# Growth of a breakdown-induced silicon mound by electromigration

**Lecturer:** After breakdown of a gate oxide, electrons leave a silicon cathode through a narrow conducting path. Inside the hot silicon they push atoms towards the mouth of that path, where the atoms pile up as a mound. If the mound is a hemisphere, its radius after a charge $Q$ has passed is

$$r=\left(\frac{3DZe\rho Q}{2\pi k_BT}\right)^{1/3}.$$

Here $D$ is the diffusivity of the silicon atoms, $\rho$ the resistivity, $T$ the temperature, $e>0$ the elementary charge, and $Z>0$ the magnitude of the effective charge number.

**Student:** That formula has no area, no atomic density and no time in it. I don't believe it yet. What are you assuming?

**Lecturer:** Six premises.

1. A fixed section $S$ inside the cathode carries the whole current. On it $\rho$, $D$, $T$ and the atomic density $n$ are uniform and constant in time.
2. Ohm's law holds on $S$: $\mathbf E=\rho\,\mathbf j$, where $\mathbf j$ is the conventional current density.
3. Each atom feels the force $\mathbf F=-Ze\mathbf E$. The effective charge number $-Z$ contains both the direct force of the field and the electron wind.
4. Atoms move by independent, thermally activated hops of length $a$ along three perpendicular axes, with equal rates when there is no force. The saddle point lies midway, and the work of the force over half a hop is small compared with $k_BT$.
5. Gradients of concentration, stress, temperature and surface curvature drive no net flux through $S$.
6. Every atom that crosses $S$ joins the mound and none leaves it. The mound starts from zero volume, has the same atomic density $n$ as the section, and grows as a hemisphere with its flat side on the cathode.

## The direction of the push

**Student:** Start with the sign. Why should the atoms go towards the oxide instead of away from it?

**Lecturer:** Combine premises 2 and 3:

$$\mathbf F=-Ze\rho\,\mathbf j .$$

The force is opposite to the conventional current. Electrons also move opposite to the conventional current, so the force points along the electron flow. In the cathode the electrons flow towards the breakdown path, and so do the atoms.

## From force to drift velocity

**Student:** You will now write the drift velocity as $DF/(k_BT)$. Why should a diffusivity, which describes aimless spreading, tell me anything about a directed drift?

**Lecturer:** Because the same hops produce both. Take one axis $x$, and let $\Gamma$ be the rate at which an atom hops forward when there is no force. The backward rate is also $\Gamma$.

First the spreading. Mark some of the atoms, so that the marked concentration is $n_0+gx$. A lattice plane at $x$ then holds $a(n_0+gx)$ marked atoms per area. Between the planes at $x-a/2$ and $x+a/2$, the net flux of marked atoms is

$$\Gamma a\left[n_0+g\left(x-\tfrac a2\right)\right]-\Gamma a\left[n_0+g\left(x+\tfrac a2\right)\right]=-\Gamma a^2 g .$$

Fick's law says that this flux is $-Dg$. Hence $D=\Gamma a^2$.

**Student:** Fine, that is the spreading. And with the force?

**Lecturer:** Let $F$ be the force component along $+x$. On its way to the saddle point, a forward hop gains the work $Fa/2$, which lowers its barrier by that amount. A backward hop has its barrier raised by the same amount. With Boltzmann factors for the activated rates,

$$\Gamma_\pm=\Gamma\exp\left(\pm\frac{Fa}{2k_BT}\right).$$

The mean velocity is the hop length times the difference of the rates:

$$v=a(\Gamma_+-\Gamma_-)=2a\Gamma\sinh\left(\frac{Fa}{2k_BT}\right).$$

By premise 4 the argument is small, so $\sinh u$ may be replaced by $u$:

$$v=\frac{\Gamma a^2F}{k_BT}=\frac{DF}{k_BT}.$$

**Student:** The factor 2 in front cancels the 2 in the half-hop. But that was one axis. The current near a narrow path need not run along an axis.

**Lecturer:** The linear law holds for each of the three components with the same $D$, so the components combine into a vector equation:

$$\mathbf v=\frac{D}{k_BT}\mathbf F=-\frac{DZe\rho}{k_BT}\,\mathbf j .$$

## From velocity to the number of atoms

**Student:** Now the area has to appear. A flux is per area, after all.

**Lecturer:** It appears and is absorbed into the current. By premise 5, drift is the whole net flux, so the atomic flux density is

$$\mathbf J=n\mathbf v=-\frac{nDZe\rho}{k_BT}\,\mathbf j .$$

Let $\mathbf m$ be the unit normal of $S$ that points towards the mound. The current magnitude is $I=-\int_S\mathbf j\cdot\mathbf m\,dA$, because the conventional current runs away from the mound. The number of atoms crossing per time is

$$\frac{dN}{dt}=\int_S\mathbf J\cdot\mathbf m\,dA=\frac{nDZe\rho}{k_BT}\,I .$$

The prefactor came out of the integral because premise 1 makes it uniform on $S$.

**Student:** But the current crowds towards the middle. Surely the atoms in the middle move faster?

**Lecturer:** They do, and those at the rim move more slowly. Try a disc of radius $b$ whose current density has the magnitude $j_0(1-s^2/b^2)$ at distance $s$ from the centre. The total current is

$$I=\int_0^b j_0\left(1-\frac{s^2}{b^2}\right)2\pi s\,ds=\frac{\pi b^2j_0}{2}.$$

The atomic flux density has the same profile, multiplied by $nDZe\rho/(k_BT)$. Its integral is therefore that factor times the same $I$. Crowding changes where the atoms cross, while the number that cross per time is fixed by $I$.

## From atoms to a radius

**Student:** And the time?

**Lecturer:** Integrate from the start of the current. Everything except $I$ is constant, and $\int I\,dt=Q$, so

$$N=\frac{nDZe\rho Q}{k_BT}.$$

The history of the current enters through its integral. A current $I_0$ held for a time $\tau$ delivers $I_0\tau$. A current that falls linearly from $I_0$ to zero over $2\tau$ delivers

$$\int_0^{2\tau}I_0\left(1-\frac{t}{2\tau}\right)dt=I_0\tau,$$

and under the same premises it builds the same mound.

**Student:** The atomic density is still there.

**Lecturer:** It leaves when we turn atoms into volume. Each atom in the mound occupies $1/n$, by premise 6. Thus

$$V=\frac Nn=\frac{DZe\rho Q}{k_BT}.$$

Check the dimensions. The product $e\rho Q$ has the unit C · Ω m · C, which equals J s m. Division by an energy leaves s m, and multiplication by $D$ in m²/s leaves m³.

**Student:** Suppose the mound is packed more loosely than the silicon it came from.

**Lecturer:** Then premise 6 changes. With a mound density $n_m$ the volume is $N/n_m$, which is larger than before by $n/n_m$, and the radius is larger by $(n/n_m)^{1/3}$. A mound of half the density would have a radius larger by a factor of 1.26. We keep $n_m=n$.

**Student:** One more factor to defend: the $2\pi/3$.

**Lecturer:** Slice the hemisphere parallel to its flat side. At height $z$ the slice is a disc of area $\pi(r^2-z^2)$, so

$$V=\int_0^r\pi(r^2-z^2)\,dz=\frac{2\pi r^3}{3}.$$

Equate the two expressions for $V$:

$$\frac{2\pi r^3}{3}=\frac{DZe\rho Q}{k_BT}
\quad\Longrightarrow\quad
r=\left(\frac{3DZe\rho Q}{2\pi k_BT}\right)^{1/3}.$$

That is the result.

**Student:** Then at a steady current the mound should keep growing at a steady pace.

**Lecturer:** Its volume does, but its radius slows down. Put $K=DZe\rho/(k_BT)$, so that $dV/dt=KI$. Differentiating the hemisphere's volume gives

$$2\pi r^2\frac{dr}{dt}=KI,\qquad \frac{dr}{dt}=\frac{KI}{2\pi r^2}.$$

A larger mound spreads the same supply of atoms over a larger surface. For constant $I$ the solution from zero radius is $r=(3KIt/2\pi)^{1/3}$, which agrees with the result for $Q=It$. Doubling the radius takes eight times the charge.

## A hot silicon cathode

**Student:** Give me numbers. A current of 10⁻⁴ A flows for 10⁻⁶ s.

**Lecturer:** The charge is $Q=It=$ 1.00 × 10⁻¹⁰ C. For the rest I take a model cathode of disordered silicon. All the values in this table are assumed parameters of the model.

| Assumed quantity | Value |
|---|---|
| temperature $T$ | 1600 K |
| effective diffusivity $D$ | 10⁻¹² m²/s |
| effective charge magnitude $Z$ | 10 |
| resistivity $\rho$ | 10⁻⁵ Ω m |
| hop length $a$ | 0.25 nm |
| area of the section $A$ | 100 nm² |
| atomic density $n$ | 5 × 10²⁸ m⁻³ |

**Student:** You said that the area and the density drop out. Why list them?

**Lecturer:** The radius does not need them. They let us check the premises. First the volume and the radius:

$$V=\frac{DZe\rho Q}{k_BT},\qquad r=\left(\frac{3V}{2\pi}\right)^{1/3}.$$

They give $V=$ 72.5 nm³ and $r=$ 3.26 nm.

**Student:** And the small argument of the hyperbolic sine? That is a large current for such a small section.

**Lecturer:** Let the current be uniform over $A$ and run along a hop axis. The field is $\rho I/A=$ 1.00 × 10⁷ V/m, and the argument is

$$u=\frac{Ze\rho Ia}{2Ak_BT},$$

which equals 0.0907. The full expression for the velocity exceeds the linear one by the fraction $\sinh u/u-1$, here 0.14 %. The radius follows the cube root of the velocity, so it would grow by 0.046 %. The linear step is justified for these numbers.

The linear drift law and the full hyperbolic sine give nearly the same radius at the current of our example, but at larger currents the full expression gives a clearly larger mound. Both radii are plotted against the current $I$, with the duration held at 10⁻⁶ s and the temperature, the section and the other model parameters as in the table. At $u=1$, which corresponds to 0.00110 A, the full radius exceeds the linear one by 5.5 %, and beyond that the curves separate rapidly.

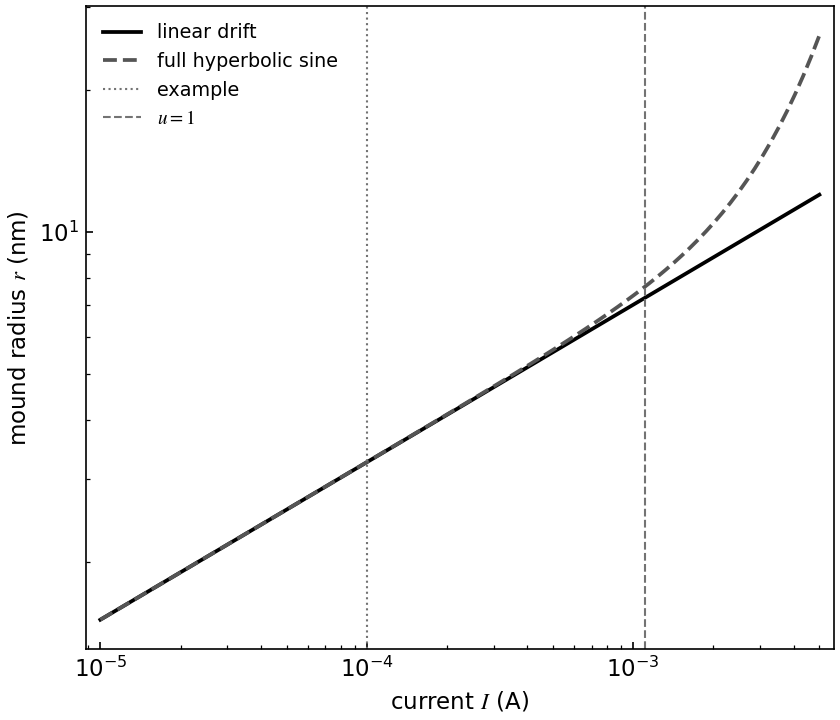

**Student:** Does the silicon behind the mound have to travel far?

**Lecturer:** For a uniform section, the atoms drift by $vt=V/A$, which is 0.725 nm. The mound receives $nV$ atoms, or 3630 of them.

**Student:** Your diffusivity is assumed. What if it were a thousand times smaller?

**Lecturer:** The radius would be ten times smaller, 0.326 nm, and the mound would hold $nV/1000$ atoms, which is 3.6. Fewer than ten atoms do not make a smooth hemisphere, so premise 6 would no longer describe them. With the assumed diffusivity in the table, the model's mound has a radius of 3.26 nm.